\section*{Freeze-in temperature of oxygen vacancies in a cooled film}

\textbf{Lecturer.} An oxide film of thickness $a$ holds oxygen vacancies at concentration $c$. These are the premises. One face exchanges oxygen with a gas of fixed oxygen pressure, and the other face is blocked. Diffusion inside the film is fast enough to keep $c$ uniform, so the surface exchange limits the rate. The net loss of vacancies per unit area and time is $k(T)\,[c-c_{\mathrm{eq}}(T)]$, with $k=k_0\,e^{-E/k_BT}$ and $k_0$, $E$ constant. The film starts in equilibrium at $T_0$ and cools at a constant rate, $dT/dt=-r$ with $r>0$.

\textbf{Student.} Where does the thickness enter?

\textbf{Lecturer.} Through the balance. A unit area of film contains $a\,c$ vacancies, so $a\,dc/dt=-k\,(c-c_{\mathrm{eq}})$, or
\begin{equation}
\frac{dc}{dt}=-\lambda(T)\,[c-c_{\mathrm{eq}}(T)],\qquad \lambda(T)=\frac{k_0}{a}\,e^{-E/k_BT}.
\label{balance}
\end{equation}

\textbf{Student.} Then I would say the film freezes when $\lambda$ becomes small.

\textbf{Lecturer.} Small compared with what? $\lambda$ is a rate, so the cooling has to supply another one. Measure the progress of cooling by the relaxation that is still to come:
\begin{equation}
\theta(T)=\frac1r\int_0^{T}\lambda(T')\,dT'.
\label{theta}
\end{equation}
For the moment the cooling continues to $T=0$. Since $d\theta/dt=-\lambda$, equation (\ref{balance}) becomes $dc/d\theta=c-c_{\mathrm{eq}}$. Multiplication by $e^{-\theta}$ gives
\begin{equation}
\frac{d}{d\theta}\left(c\,e^{-\theta}\right)=-c_{\mathrm{eq}}\,e^{-\theta}.
\end{equation}
Integrate from $\theta=0$ to $\theta_0=\theta(T_0)$ and insert the starting value $c_{\mathrm{eq}}(T_0)$. The final content is
\begin{equation}
c_{\mathrm{fin}}=c_{\mathrm{eq}}(T_0)\,e^{-\theta_0}+\int_0^{T_0}c_{\mathrm{eq}}(T)\,w(T)\,dT,
\qquad w(T)=\frac{\lambda(T)}{r}\,e^{-\theta(T)}.
\label{memory}
\end{equation}
The weights are positive, and they add up to one because $\int_0^{T_0}w\,dT=1-e^{-\theta_0}$. The frozen content is therefore an average of equilibrium contents over the temperatures passed.

\textbf{Student.} An average over a range is not a freeze-in temperature.

\textbf{Lecturer.} It has a most heavily weighted temperature. Differentiate the logarithm of $w$:
\begin{equation}
\frac{d\ln w}{dT}=\frac{E}{k_BT^2}-\frac{\lambda(T)}{r}.
\end{equation}
The first term comes from the Arrhenius factor, the second from $d\theta/dT=\lambda/r$. The derivative vanishes where
\begin{equation}
\boxed{\;\frac{k_0}{a}\,e^{-E/k_BT_f}\,\frac{k_BT_f^2}{E\,r}=1\;}
\label{result}
\end{equation}
The left side increases with $T_f$ from zero without bound, so there is one root. Below it $w$ rises with $T$, and above it $w$ falls. For $T_f<T_0$ the root is thus the maximum of $w$.

\textbf{Student.} I could have guessed something else: the film freezes once one unit of relaxation is left, $\theta=1$. Does that contradict you?

\textbf{Lecturer.} It agrees to leading order. In (\ref{theta}) substitute $E/k_BT'=y+v$ with $y=E/k_BT$. Then
\begin{equation}
\theta(T)=\frac{\lambda(T)}{r}\,\frac{k_BT^2}{E}\,J(y),\qquad
J(y)=\int_0^\infty\frac{e^{-v}}{(1+v/y)^2}\,dv.
\label{J}
\end{equation}
For $z=v/y>0$ the identity
\begin{equation}
\frac{1}{(1+z)^2}-(1-2z)=\frac{z^2(3+2z)}{(1+z)^2}>0
\end{equation}
bounds the integrand from below, and $(1+z)^{-2}<1$ bounds it from above. With $\int_0^\infty v\,e^{-v}dv=1$ this gives
\begin{equation}
1-\frac{2k_BT}{E}<J<1 .
\label{bounds}
\end{equation}
At $T_f$ the factor before $J$ in (\ref{J}) equals one, so $\theta(T_f)=J$ and differs from one by less than $2k_BT_f/E$.

\textbf{Student.} I still object. You located a peak and a value of $\theta$. I care about the vacancy content. Why should it equal $c_{\mathrm{eq}}(T_f)$?

\textbf{Lecturer.} It need not equal it. The claim concerns the temperature. Add a premise: $c_{\mathrm{eq}}\propto e^{-H/k_BT}$ with a constant effective enthalpy $H>0$ at the fixed pressure. Put
\begin{equation}
s=\frac HE,\qquad x=\frac{E}{k_BT_f},\qquad u=\frac{E}{k_BT}-x .
\end{equation}
Then $c_{\mathrm{eq}}(T)/c_{\mathrm{eq}}(T_f)=e^{-su}$. Dividing the factor before $J$ in (\ref{J}) by its value at $T_f$, which is one, gives
\begin{equation}
\theta=\frac{e^{-u}}{(1+u/x)^2}\,J(x+u).
\end{equation}
Let $x\to\infty$ with $s$ and $T_0/T_f>1$ fixed. At fixed $u$ we get $\theta\to e^{-u}$. Both sides are continuous and strictly decreasing in $u$, so at fixed $\theta$ we get $u\to-\ln\theta$, and hence $e^{-su}\to\theta^s$.

\textbf{Student.} You want to put that limit under the integral in (\ref{memory}). Are you allowed to?

\textbf{Lecturer.} Yes, by dominated convergence. For large $x$ every temperature up to $T_0$ has $E/k_BT\ge4$, so (\ref{bounds}) gives $J\ge1/2$. For $u\le0$ this means $\theta\ge e^{-u}/2$, hence $e^{-su}\le(2\theta)^s$. For $u\ge0$ we have $e^{-su}\le1$. The integrand therefore stays below $[1+(2\theta)^s]\,e^{-\theta}$, which is integrable. The starting term, divided by $c_{\mathrm{eq}}(T_f)$, is at most $(2\theta_0)^s e^{-\theta_0}$. It vanishes because $\theta_0\ge\frac12e^{x(1-T_f/T_0)}\to\infty$. So
\begin{equation}
Q\equiv\frac{c_{\mathrm{fin}}}{c_{\mathrm{eq}}(T_f)}\;\longrightarrow\;\int_0^\infty\theta^s e^{-\theta}\,d\theta=\Gamma(1+s).
\label{Q}
\end{equation}

\textbf{Student.} There it is. The ratio tends to $\Gamma(1+s)$, which need not be one, so is your $T_f$ not wrong even in the limit?

\textbf{Lecturer.} Turn the content back into a temperature. Let $T_*$ be the temperature whose equilibrium content equals the frozen content, $c_{\mathrm{eq}}(T_*)=c_{\mathrm{fin}}$. Taking logarithms,
\begin{equation}
\frac{T_f}{T_*}=1-\frac{k_BT_f}{H}\,\ln Q .
\label{Tstar}
\end{equation}
Since $\ln Q$ tends to the finite value $\ln\Gamma(1+s)$, the correction vanishes with $k_BT_f/E$. Thus $T_*=T_f$ to leading order in $k_BT_f/E$, while the prefactor of the content keeps its factor $\Gamma(1+s)$.

\textbf{Student.} And a real run stops at some $T_e>0$, whereas you cooled to zero.

\textbf{Lecturer.} Bound what is left. During cooling $c_{\mathrm{eq}}$ falls, and $\delta=c-c_{\mathrm{eq}}$ obeys $d\delta/dt=-\lambda\delta-dc_{\mathrm{eq}}/dt$ with $\delta=0$ at the start. The last term is positive, so $\delta\ge0$. Hence $0\le dc/d\theta\le c$, and integration from $\theta=0$ to $\theta(T_e)$ yields
\begin{equation}
0\le\ln\frac{c(T_e)}{c_{\mathrm{fin}}}\le\theta(T_e).
\label{stop}
\end{equation}

\textbf{Student.} Equation (\ref{result}) has $T_f$ both in the exponent and in front. How do I solve it?

\textbf{Lecturer.} With $x=E/k_BT_f$ it reads
\begin{equation}
x^2e^x=\Lambda,\qquad \Lambda=\frac{k_0E}{a\,r\,k_B}.
\end{equation}
Take the positive square root and halve it: $(x/2)\,e^{x/2}=\sqrt\Lambda/2$. The Lambert function $W$, defined by $We^W=\zeta$ with $W>0$ for $\zeta>0$, then gives
\begin{equation}
T_f=\frac{E}{2k_B\,W(\sqrt\Lambda/2)} .
\label{closed}
\end{equation}

\textbf{Student.} Give me numbers for a CeO$_2$ film of 100 nm cooled at 5 K/min.

\textbf{Lecturer.} I take a model oxide film with that thickness and cooling rate, run from 1100 K to 300 K. Its parameters are assumed: $k_0=$ 1 cm/s, $E=$ 1.2 eV and $H=$ 1.5 eV. The results belong to this model and are not measured properties of CeO$_2$. Equation (\ref{closed}) gives $x=$ 17.8 and
\begin{equation}
T_f=\mbox{783 K}.
\end{equation}
The relaxation time there is $1/\lambda(T_f)=$ 8.81 min.

\textbf{Student.} And the content, without taking the limit?

\textbf{Lecturer.} Numerical integration of (\ref{memory}) gives $Q=$ 1.19, against the limiting value $\Gamma(1+s)=$ 1.13. Equation (\ref{Tstar}) then gives $T_*=$ 789 K, which lies 6.1 K above $T_f$. Both the starting term relative to $c_{\mathrm{eq}}(T_f)$ and the bound $\theta(T_e)$ in (\ref{stop}) are below one part in a million. In this model the film at the end of the run therefore carries the equilibrium vacancy content of $T_*$, and (\ref{result}) locates that temperature to within 0.77 percent.

How does the film pass from equilibrium to its frozen content? The plot follows $c$ and $c_{\mathrm{eq}}$, both divided by $c_{\mathrm{eq}}(T_f)$, as this model film of 100 nm cools from 1100 K at 5 K/min with the parameters above. The content at first keeps to equilibrium, parts from it gradually above $T_f$ and levels off below, at the value $c_{\mathrm{fin}}$ that the equilibrium curve crosses at $T_*$, just above $T_f$.

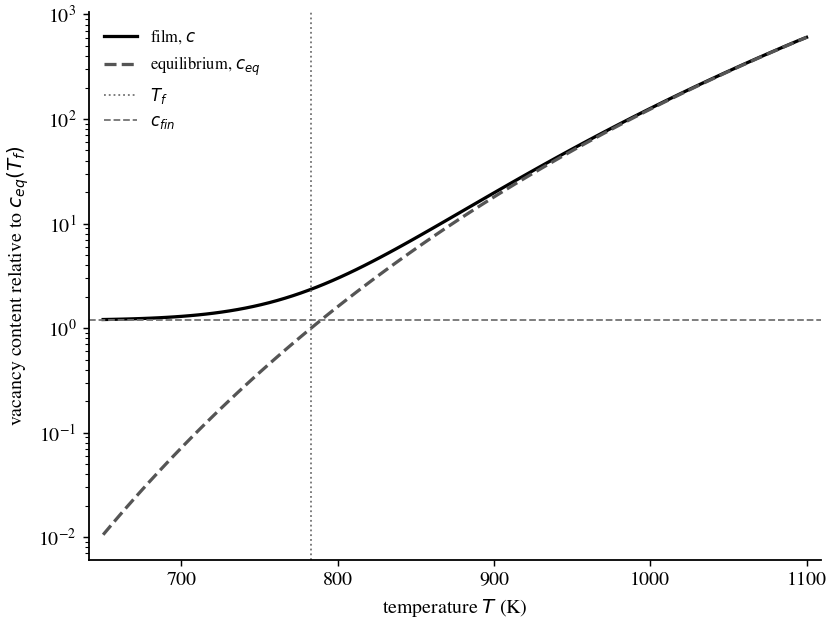

